# Exponential decay of localised orbitals in an alternating chain

An infinite Hückel chain has cells of length $a$, numbered by the integer $n$. Each cell holds two atomic orbitals, $A_n$ and $B_n$, with site energies $+D$ and $-D$, and all these orbitals are orthonormal. The Hamiltonian has the element $-t_1$ between $A_n$ and $B_n$, the element $-t_2$ between $B_n$ and $A_{n+1}$, and no other off-diagonal elements. We take $t_1>t_2>0$ and $D\ge 0$, so the strong bond lies inside the cell. The nuclei are fixed, and the electrons, two per cell, do not interact and are in their ground state.

The distance from cell 0 is $x=na$. The sign $\sim$ between two sequences means that their ratio tends to 1 as $n\to+\infty$ at fixed $t_1$, $t_2$ and $D$. Fractional powers are principal values.

## Problem 1. Where the gap closes

Find the bands and the gap. Continue the band energies to complex wave number $k$, find where they meet, and give their form near that point.

**Solution.** Put $z=e^{ika}$ and give $A_n$ and $B_n$ the coefficients $u_Az^n$ and $u_Bz^n$. The Schrödinger equation becomes $H(z)u=Eu$, with

$$H(z)=\begin{pmatrix}D&-g(1/z)\\-g(z)&-D\end{pmatrix},\qquad g(z)=t_1+t_2z. \tag{1}$$

The trace vanishes, so the eigenvalues are $\pm\varepsilon$, where

$$\varepsilon^2=D^2+g(z)g(1/z)=D^2+t_1^2+t_2^2+t_1t_2\left(z+\frac1z\right). \tag{2}$$

For real $k$ we have $z+1/z=2\cos ka$. The bands are closest at $k=\pi/a$, where they are separated by

$$E_g=2\sqrt{D^2+(t_1-t_2)^2}. \tag{3}$$

The lower band is therefore full and the upper band empty.

The bands meet where $\varepsilon=0$. Since $z\varepsilon^2$ is quadratic in $z$, there are two such points in the $z$ plane. At $k=\pi/a\pm ih$ we have $\cos ka=-\cosh ha$, and (2) vanishes if

$$\boxed{\cosh ha=\frac{t_1^2+t_2^2+D^2}{2t_1t_2}}. \tag{4}$$

The right side exceeds 1 by $E_g^2/(8t_1t_2)$, so there is a solution $h>0$, and it obeys $\sinh(ha/2)=E_g/(4\sqrt{t_1t_2})$. With $\lambda=e^{-ha}<1$, the zeros lie at $z=-\lambda$ and $z=-1/\lambda$, and

$$\varepsilon^2=\frac{t_1t_2}{\lambda}\,(1+\lambda z)(1+\lambda/z). \tag{5}$$

For $D=0$ the right side of (4) is $\tfrac12(t_1/t_2+t_2/t_1)$, which gives

$$ha=\ln\frac{t_1}{t_2},\qquad \lambda=\frac{t_2}{t_1}\qquad(D=0). \tag{6}$$

Now cut the $z$ plane along the real segments $-\lambda\le z\le0$ and $z\le-1/\lambda$. In the cut plane $\varepsilon^2$ is neither zero nor a negative real number, so its root $\varepsilon$ is analytic there and has a positive real part. As $z\to-\lambda$, equation (5) gives the leading behaviour

$$\varepsilon\simeq\varepsilon_0\,(1+\lambda/z)^{1/2},\qquad \varepsilon_0=\sqrt{2t_1t_2\sinh ha}. \tag{7}$$

The gap thus closes at a square-root branch point.

## Problem 2. From a branch point to a tail

Let $F(z)$ be analytic in the cut plane, with Fourier coefficients

$$F_n=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}F(e^{ika})\,e^{ikna}\,dk=\frac1{2\pi i}\oint_{|z|=1}F(z)\,z^{n-1}\,dz. \tag{8}$$

(a) Suppose that $F\simeq K(1+\lambda/z)^{-p}$ as $z\to-\lambda$, with $K\neq0$ and a real $p$ that is not zero or a negative integer. Find $F_n$ for large $n$.

(b) Find in closed form, for $n\ge0$, the coefficients $G_n(p)$ of the function $(1+\lambda z)^p(1+\lambda/z)^{-p}$.

**Solution.** (a) By (8), $F_n$ is the coefficient of $z^{-n}$ in the Laurent series on the ring $\lambda<|z|<1/\lambda$. Shrink the contour to a circle of radius below $\lambda$, with a detour around the end of the inner cut. The circle contributes a term exponentially smaller than $\lambda^n$, and the detour encloses the single branch point $-\lambda$. Under these conditions Darboux's theorem states that $F_n$ is asymptotic to the coefficient of the leading singular term. The binomial series of that term is

$$K(1+\lambda/z)^{-p}=K\sum_{m=0}^\infty\frac{\Gamma(m+p)}{\Gamma(p)\,m!}\,(-\lambda)^m z^{-m}.$$

Stirling's formula gives $\Gamma(n+p)/n!\sim n^{p-1}$, and hence

$$F_n\sim\frac{K}{\Gamma(p)}\,(-\lambda)^n\,n^{p-1}. \tag{9}$$

Since $(-\lambda)^n=(-1)^ne^{-hx}$, the position of the branch point fixes the exponential and the alternation of sign, while its exponent $p$ fixes the power of $x$. The tail on the left follows from the same rule, because $F_{-n}$ is the $n$th coefficient of $F(1/z)$.

(b) Multiply the two binomial series and collect the terms in $z^{-n}$:

$$G_n(p)=\sum_{j=0}^\infty\binom{p}{j}\binom{-p}{n+j}\lambda^{n+2j}.$$

The ratio of term $j+1$ to term $j$ is $\lambda^2(j-p)(j+n+p)/[(j+1)(j+n+1)]$, which identifies a hypergeometric series:

$$G_n(p)=(-\lambda)^n\,\frac{\Gamma(n+p)}{\Gamma(p)\,n!}\;{}_2F_1(-p,\,n+p;\,n+1;\,\lambda^2). \tag{10}$$

For large $n$ these coefficients obey (9) with $K=(1-\lambda^2)^p$.

## Problem 3. The density matrix

Let $P$ be the projector on the occupied band, that is, the density matrix for one spin. Write $P_{BA}(n)=\langle B_n|P|A_0\rangle$, and likewise for the other pairs of sites. Find the decay of these elements for $D>0$ and for $D=0$.

**Solution.** The matrix $H/\varepsilon$ has the eigenvalue $-1$ in the lower band and $+1$ in the upper band. The projector at given $z$ is therefore

$$P(z)=\frac12\left(1-\frac{H}{\varepsilon}\right)=\frac1{2\varepsilon}\begin{pmatrix}\varepsilon-D&g(1/z)\\g(z)&\varepsilon+D\end{pmatrix}, \tag{11}$$

and the elements between sites are its coefficients (8). The constant $\tfrac12$ on the diagonal does not contribute for $n\ne0$, so there $P_{AA}(n)=-P_{BB}(n)$. Negative $n$ is covered by the symmetry of $P$, for example $P_{AB}(-n)=P_{BA}(n)$.

At the branch point the off-diagonal numerators take the values

$$g_+=g(-\lambda)=t_1-t_2\lambda,\qquad g_-=g(-1/\lambda)=t_1-t_2/\lambda.$$

Here $g_+$ is positive, and (2) with $\varepsilon=0$ gives $g_+g_-=-D^2$. For $D>0$ neither value vanishes, so by (7) each element of (11) is singular with $p=\tfrac12$. With $\Gamma(\tfrac12)=\sqrt\pi$, equation (9) yields

$$\{P_{BA}(n),\,P_{AB}(n),\,P_{BB}(n)\}\sim\{g_+,\,g_-,\,D\}\;\frac{(-\lambda)^n}{2\varepsilon_0\sqrt{\pi n}}. \tag{12}$$

For $D=0$ the elements between different sites of one sublattice vanish, and so does $g_-$. In this case $g(z)=t_1(1+\lambda z)$ and $\varepsilon=t_1(1+\lambda z)^{1/2}(1+\lambda/z)^{1/2}$, so that

$$P_{BA}(n)=\tfrac12G_n(\tfrac12),\qquad P_{AB}(n)=\tfrac12G_n(-\tfrac12). \tag{13}$$

Using $\Gamma(-\tfrac12)=-2\sqrt\pi$, we obtain

$$P_{BA}(n)\sim\frac{\sqrt{1-\lambda^2}}{2\sqrt\pi}\,\frac{(-\lambda)^n}{n^{1/2}},\qquad P_{AB}(n)\sim-\frac{1}{4\sqrt{\pi(1-\lambda^2)}}\,\frac{(-\lambda)^n}{n^{3/2}}. \tag{14}$$

The first element joins two sites by a path that begins and ends with a strong bond, the second by a path that begins and ends with a weak bond. For every $D\ge0$ the most slowly decaying elements of the density matrix fall as $x^{-1/2}e^{-hx}$.

## Problem 4. Localised orbitals for unequal sites

Take the same trial orbital in every cell, with a real unit vector $v=(v_A,v_B)$ of coefficients. Project these orbitals on the occupied band and orthonormalise them by Löwdin's symmetric method. For $D>0$, find the tails of the orbital that grows from the lower site, $v=(0,1)$.

**Solution.** The projected orbitals have the Bloch amplitudes $P(z)v$. Their overlap matrix depends on the difference of the cell indexes, and its transform is $S(z)=v^{T}P(z)v$. Such matrices multiply as their transforms do. Provided that $S>0$ on the unit circle, multiplication by the inverse square root of the overlap matrix therefore gives

$$u(z)=\frac{P(z)\,v}{\sqrt{S(z)}}. \tag{15}$$

For real $k$ this is a normalised eigenvector of the lower band. Its Fourier coefficients $w_A(n)$ and $w_B(n)$ are the amplitudes on $A_n$ and $B_n$ of a localised orbital, or Wannier function, belonging to cell 0. The translates of this orbital are orthonormal and span the occupied band.

For $v=(0,1)$ we have $S=(\varepsilon+D)/(2\varepsilon)$, which is at least $\tfrac12$ on the unit circle, and

$$u_A=\frac{g(1/z)}{\sqrt{2\varepsilon(\varepsilon+D)}},\qquad u_B=\sqrt{\frac{\varepsilon+D}{2\varepsilon}}. \tag{16}$$

Both $\varepsilon$ and $\varepsilon+D$ have positive real parts in the cut plane, so the new roots add no singularity there. Near $z=-\lambda$ the sum $\varepsilon+D$ tends to $D$, and both components diverge as $\varepsilon^{-1/2}$:

$$u_B\simeq\sqrt{\frac{D}{2\varepsilon_0}}\,(1+\lambda/z)^{-1/4},\qquad u_A\simeq\frac{g_-}{D}\,u_B.$$

Normalisation has thus turned the exponent $p=\tfrac12$ of the projector into $p=\tfrac14$. Replacing $z$ by $1/z$ leaves $u_B$ unchanged and puts $g_+$ in place of $g_-$. Equation (9) then gives both tails:

$$w_B(\pm n)\sim\sqrt{\frac{D}{2\varepsilon_0}}\;\frac{(-\lambda)^n}{\Gamma(\frac14)\,n^{3/4}},\qquad w_A(\pm n)\sim\frac{g_\mp}{D}\,w_B(n). \tag{17}$$

On both sublattices and in both directions the orbital decays as $|x|^{-3/4}e^{-h|x|}$, with the same $h$ as the density matrix.

## Problem 5. Localised orbitals for equal sites

For $D=0$, compare the orbital grown from the site, $v=(0,1)$, with the orbital grown from the strong bond, $v=(1,1)/\sqrt2$.

**Solution.** On the unit circle write $g(z)=\varepsilon e^{i\varphi}$. Since $t_1>t_2$, the real part of $g$ is positive, and we can take $|\varphi|<\pi/2$. The projector (11) becomes

$$P(z)=\frac12\begin{pmatrix}1&e^{-i\varphi}\\e^{i\varphi}&1\end{pmatrix},\qquad e^{2i\varphi}=\frac{1+\lambda z}{1+\lambda/z}.$$

The site trial gives $u=(e^{-i\varphi},1)/\sqrt2$. This orbital has the amplitude $1/\sqrt2$ on $B_0$ and none on the other $B$ sites. On the $A$ sites it has $w_A(n)=\sqrt2P_{AB}(n)$ and $w_A(-n)=\sqrt2P_{BA}(n)$. By (14), the power in its tail is $|x|^{-3/2}$ on the right and $|x|^{-1/2}$ on the left. The result (17) therefore does not extend to $D=0$.

The bond trial gives $S=\tfrac12(1+\cos\varphi)=\cos^2(\varphi/2)$, which is positive. Since $1+e^{\pm i\varphi}=2\cos(\varphi/2)\,e^{\pm i\varphi/2}$, equation (15) reduces to $u=(e^{-i\varphi/2},e^{i\varphi/2})/\sqrt2$, or

$$u_B(z)=\frac1{\sqrt2}\left(\frac{1+\lambda z}{1+\lambda/z}\right)^{1/4},\qquad u_A(z)=u_B(1/z). \tag{18}$$

The second relation means $w_A(-n)=w_B(n)$ for all $n$: the orbital is even under inversion through the midpoint of the bond $A_0B_0$. For $n\ge0$ its amplitudes are

$$w_B(n)=\frac{G_n(\frac14)}{\sqrt2},\qquad w_A(n)=\frac{G_n(-\frac14)}{\sqrt2}, \tag{19}$$

and (9) gives

$$w_B(n)\sim\frac{(1-\lambda^2)^{1/4}}{\sqrt2\,\Gamma(\frac14)}\,\frac{(-\lambda)^n}{n^{3/4}},\qquad w_A(n)\sim\frac{(1-\lambda^2)^{-1/4}}{\sqrt2\,\Gamma(-\frac14)}\,\frac{(-\lambda)^n}{n^{5/4}}. \tag{20}$$

The bond orbital decays as $|x|^{-3/4}e^{-h|x|}$ in both directions. Its leading tail lies on the $B$ sites to the right and on the $A$ sites to the left.

The eigenvectors obtained from the two trials differ by the phase factor $e^{i\varphi/2}$ and give the same density matrix. The power of $x$ in a localised orbital thus depends on the choice of the Bloch phases.

## Problem 6. The meaning of the power 3/4

Consider any real orbital whose translates are orthonormal and span the occupied band, for any $D\ge0$. Suppose that $u_B(z)$ and $u_A(1/z)$ are analytic in the cut plane and behave near $z=-\lambda$ as nonzero multiples of $(1+\lambda/z)^{-p}$ and $(1+\lambda/z)^{-p'}$, with real $p$ and $p'$. Show that the orbital cannot decay faster than $|x|^{-3/4}e^{-h|x|}$ in both directions.

**Solution.** On the unit circle $u$ is a normalised eigenvector of the lower band, so $P=uu^\dagger$. Real amplitudes imply $u_A(z)^*=u_A(1/z)$ on that circle. Hence

$$u_B(z)\,u_A(1/z)=\frac{g(z)}{2\varepsilon}, \tag{21}$$

and by analytic continuation this holds throughout the cut plane. Because $g_+>0$, the right side diverges with the exponent $\tfrac12$ at $z=-\lambda$, and so

$$p+p'=\tfrac12.$$

The larger of the two exponents is then at least $\tfrac14$. By (9), either $w_B(n)$ or $w_A(-n)$ carries a power of $n$ that is at least $-\tfrac34$, which proves the claim.

The orbitals (16) and (18) reach the bound by sharing the singularity equally, $p=p'=\tfrac14$. The site orbital for $D=0$ has $p=0$ and $p'=\tfrac12$, so its left tail decays as the density matrix does.

## Problem 7. A model of trans-polyacetylene

Model the π band of trans-polyacetylene by the chain with one orbital per CH unit, two units per cell and $D=0$. Assume a mean hopping $\bar t=(t_1+t_2)/2$ of 2.5 eV, a cell length of 0.25 nm, and a gap of either 1.5 eV or 1.8 eV. All the numbers below are results of the model with these assumed parameters.

(a) For each gap find the hoppings, the decay length $1/h$, the π bond orders and the weight of the bond orbital on its two central atoms.

(b) For the smaller gap compare the tails of the bond orbital and of the density matrix with their asymptotic forms.

(c) For the smaller gap find the decay length that results when a pure exponential is passed through $|w_B(5)|$ and $|w_B(6)|$.

**Solution.** (a) Equation (3) gives $E_g=2(t_1-t_2)$, so $t_{1,2}=\bar t\pm E_g/4$. By (6),

$$ha=\ln\frac{4\bar t+E_g}{4\bar t-E_g}.$$

The bond order is defined as the density-matrix element summed over both spins. By (13) it is $2P_{BA}(0)=G_0(\tfrac12)$ for the strong bond and $2P_{AB}(1)=G_1(-\tfrac12)$ for the weak bond. By (19) the central weight is $w_A(0)^2+w_B(0)^2=G_0(\tfrac14)^2$. Evaluating (10) gives the following values.

| Quantity | Gap 1.5 eV | Gap 1.8 eV |
|---|---|---|
| $t_1$ (eV) | 2.875 | 2.950 |
| $t_2$ (eV) | 2.125 | 2.050 |
| $\lambda$ | 0.739 | 0.695 |
| $ha$ | 0.302 | 0.364 |
| $1/h$ (nm) | 0.827 | 0.687 |
| Order of the strong bond | 0.845 | 0.865 |
| Order of the weak bond | 0.402 | 0.374 |
| Central weight | 0.921 | 0.932 |

The larger gap gives the shorter decay length and the larger difference between the bond orders. For both gaps more than nine tenths of the orbital's weight lies on one strong bond, while the decay length exceeds two cells.

(b) The closed forms (19) and (13) and the asymptotic forms (20) and (14) give these amplitudes.

| $n$ | $w_B(n)$ from (19) | from (20) | $P_{BA}(n)$ from (13) | from (14) |
|---|---|---|---|---|
| 1 | −0.117 | −0.118 | −0.141 | −0.140 |
| 2 | 0.0527 | 0.0520 | 0.0753 | 0.0734 |
| 5 | −0.0107 | −0.0106 | −0.0192 | −0.0187 |
| 10 | 0.00140 | 0.00139 | 0.00296 | 0.00292 |
| 20 | 4.03 × 10⁻⁵ | 4.01 × 10⁻⁵ | 1.01 × 10⁻⁴ | 1.01 × 10⁻⁴ |

The largest relative deviation of a tabulated value from its asymptotic form is 2.6 per cent.

The magnitudes $|P_{BA}(n)|$ and $|w_B(n)|$, divided by the common exponential $\lambda^n$, are plotted against $n$ on logarithmic axes for the gap of 1.5 eV, where $\lambda$ = 0.739. The closed forms (points) lie close to the asymptotic forms (lines) from the first cell onward. With the exponential removed, the two tails differ in slope, which is $-\tfrac12$ for the density matrix and $-\tfrac34$ for the bond orbital.

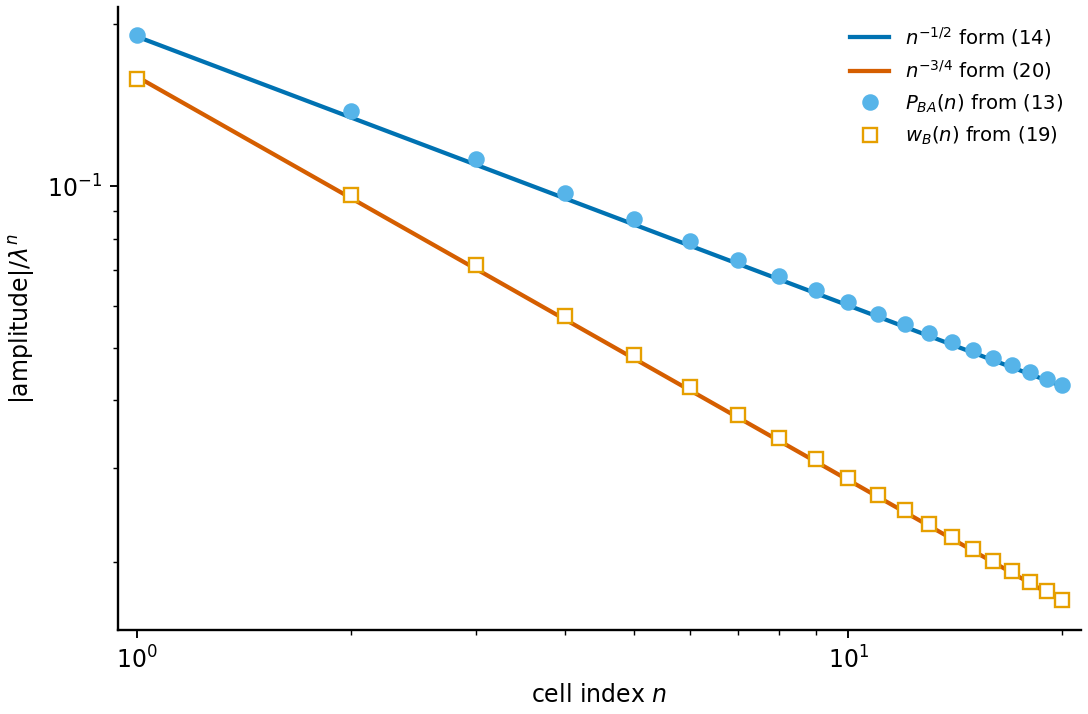

(c) A pure exponential through the amplitudes in cells $n$ and $n+1$ has a decay constant $h_{\rm app}$ that, by (20), is

$$h_{\rm app}\,a=\ln\left|\frac{w_B(n)}{w_B(n+1)}\right|\simeq ha+\frac34\ln\left(1+\frac1n\right).$$

The power law thus makes the apparent decay length shorter than $1/h$. For $n=5$ the amplitudes (19) give $1/h_{\rm app}$ = 0.568 nm. An exponential passed through $n^{3/4}|w_B(n)|$ in the same two cells has the decay length 0.824 nm, which is within one per cent of the value $a/\ln(t_1/t_2)$ = 0.827 nm fixed by the branch point.